\section*{Peak yield of dimethylaluminium from trimethylaluminium}

\subsection*{Model}
A closed gas parcel at fixed temperature and pressure starts with monomeric trimethylaluminium as its only aluminium species. Two irreversible first-order homolyses follow, and no other reaction forms or consumes the first two aluminium species:
\begin{equation}
\mathrm{Al(CH_3)_3}\xrightarrow{k_1}\mathrm{Al(CH_3)_2}+\mathrm{CH_3},\qquad
\mathrm{Al(CH_3)_2}\xrightarrow{k_2}\mathrm{AlCH_3}+\mathrm{CH_3}.
\end{equation}
Let $a$ and $b$ be the amounts of $\mathrm{Al(CH_3)_3}$ and $\mathrm{Al(CH_3)_2}$, each divided by the initial amount of $\mathrm{Al(CH_3)_3}$. Let $c$ be the fraction of the aluminium that has passed the second step, so that $a+b+c=1$. With $\tau=k_2t$ and $\kappa=k_1/k_2$,
\begin{equation}
\frac{da}{d\tau}=-\kappa a,\qquad \frac{db}{d\tau}=\kappa a-b,\qquad a(0)=1,\quad b(0)=0.
\label{eq:rates}
\end{equation}
Hence $a=e^{-\kappa\tau}$ and $d(b\,e^{\tau})/d\tau=\kappa e^{(1-\kappa)\tau}$. For $\kappa\neq1$, integration from $0$ gives
\begin{equation}
b(\tau)=\frac{\kappa}{1-\kappa}\left(e^{-\kappa\tau}-e^{-\tau}\right).
\label{eq:b}
\end{equation}

\subsection*{Wrong attempt: do not use its result}
Setting the derivative of (\ref{eq:b}) to zero gives
\begin{equation}
e^{-(1-\kappa)\tau_*}=\kappa .
\label{eq:stat}
\end{equation}
Putting $e^{-\kappa\tau_*}=e^{-\tau_*}/\kappa$ into (\ref{eq:b}) gives $b(\tau_*)=e^{-\tau_*}$. Taking the logarithm of (\ref{eq:stat}),
\begin{equation}
\tau_*=\ln\frac{1}{\kappa}\qquad\textbf{(wrong)},
\label{eq:slip}
\end{equation}
so the maximum yield is
\begin{equation}
b_{\mathrm{wrong}}=\kappa=\frac{k_1}{k_2}\qquad\textbf{(wrong)}.
\end{equation}

\subsection*{Symptom}
At the peak $db/d\tau=0$, so (\ref{eq:rates}) demands $a=b/\kappa$. With $b=\kappa$ this means $a=1$ and $a+b=1+\kappa>1$. The parcel would hold more aluminium than it started with.

\subsection*{Faulty line}
The fault is in (\ref{eq:slip}). The logarithm of (\ref{eq:stat}) is $-(1-\kappa)\tau_*=\ln\kappa$, and the attempt dropped the factor $1-\kappa=(k_2-k_1)/k_2$. The denominator $k_2-k_1$ is thereby lost from the exponent of the yield.

\subsection*{Mended derivation}
Keeping the factor,
\begin{equation}
\tau_*=\frac{\ln(1/\kappa)}{1-\kappa},\qquad
t_*=\frac{\tau_*}{k_2}=\frac{\ln(k_2/k_1)}{k_2-k_1}.
\end{equation}
Since $b(\tau_*)=e^{-\tau_*}$,
\begin{equation}
b_{\max}=\kappa^{1/(1-\kappa)}=\left(\frac{k_1}{k_2}\right)^{k_2/(k_2-k_1)}.
\label{eq:max}
\end{equation}
This is a maximum because
\begin{equation}
\frac{db}{d\tau}=\frac{\kappa e^{-\kappa\tau}}{1-\kappa}\left[e^{-(1-\kappa)\tau}-\kappa\right]
\end{equation}
is positive before $\tau_*$ and negative after it, for $\kappa<1$ and for $\kappa>1$ alike.

For $k_1=k_2$, (\ref{eq:rates}) gives $b=\tau e^{-\tau}$, which peaks at $\tau=1$ with $b_{\max}=1/e$. This is also the limit of (\ref{eq:max}), since $\ln\kappa/(1-\kappa)\to-1$ as $\kappa\to1$.

\subsection*{Size of the error}
Take the assumed constants $k_1=20\ \mathrm{s^{-1}}$ and $k_2=100\ \mathrm{s^{-1}}$ for the two steps. The numbers below belong to this model.

\begin{center}
\begin{tabular}{ll}
Peak time $t_*$ & $20.1\ \mathrm{ms}$\\
Correct peak yield $b_{\max}$ & $0.134$\\
Wrong peak yield $k_1/k_2$ & $0.200$\\
Wrong sum $a+b$ at the peak & $1.20$
\end{tabular}
\end{center}

The ratio of the two yields is
\begin{equation}
\frac{b_{\mathrm{wrong}}}{b_{\max}}=\kappa^{-\kappa/(1-\kappa)},
\end{equation}
so the slip overstates the peak amount of dimethylaluminium by $49.5\,\%$ of its correct value.

The plot below shows the correct and the wrong peak yield against $\kappa=k_1/k_2$, the only parameter on which they depend, with the assumed constants marked at $\kappa=0.200$. The two curves nearly coincide for small $\kappa$ and separate as $\kappa$ grows. Beyond $\kappa=1$ the wrong yield exceeds all the aluminium in the parcel, while the correct one stays below it.

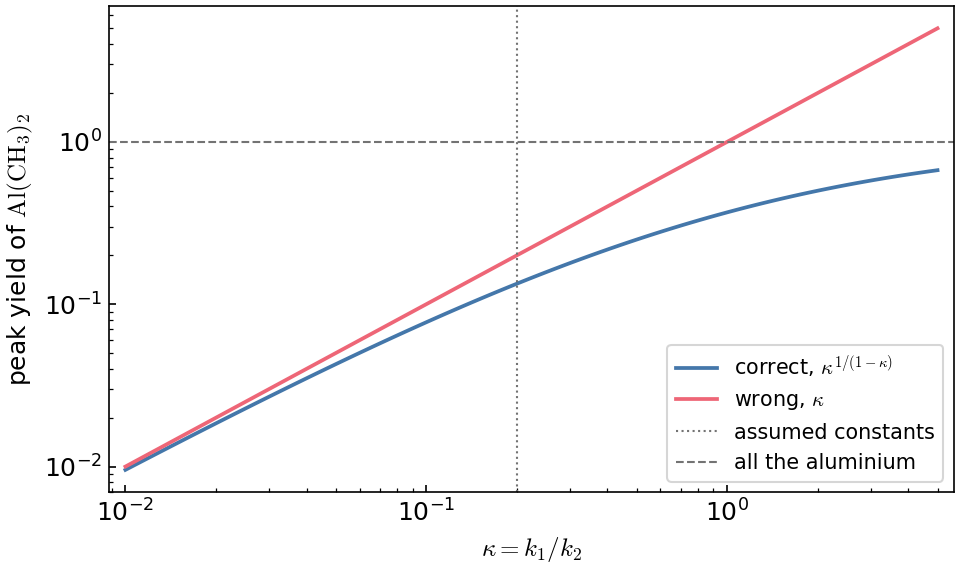

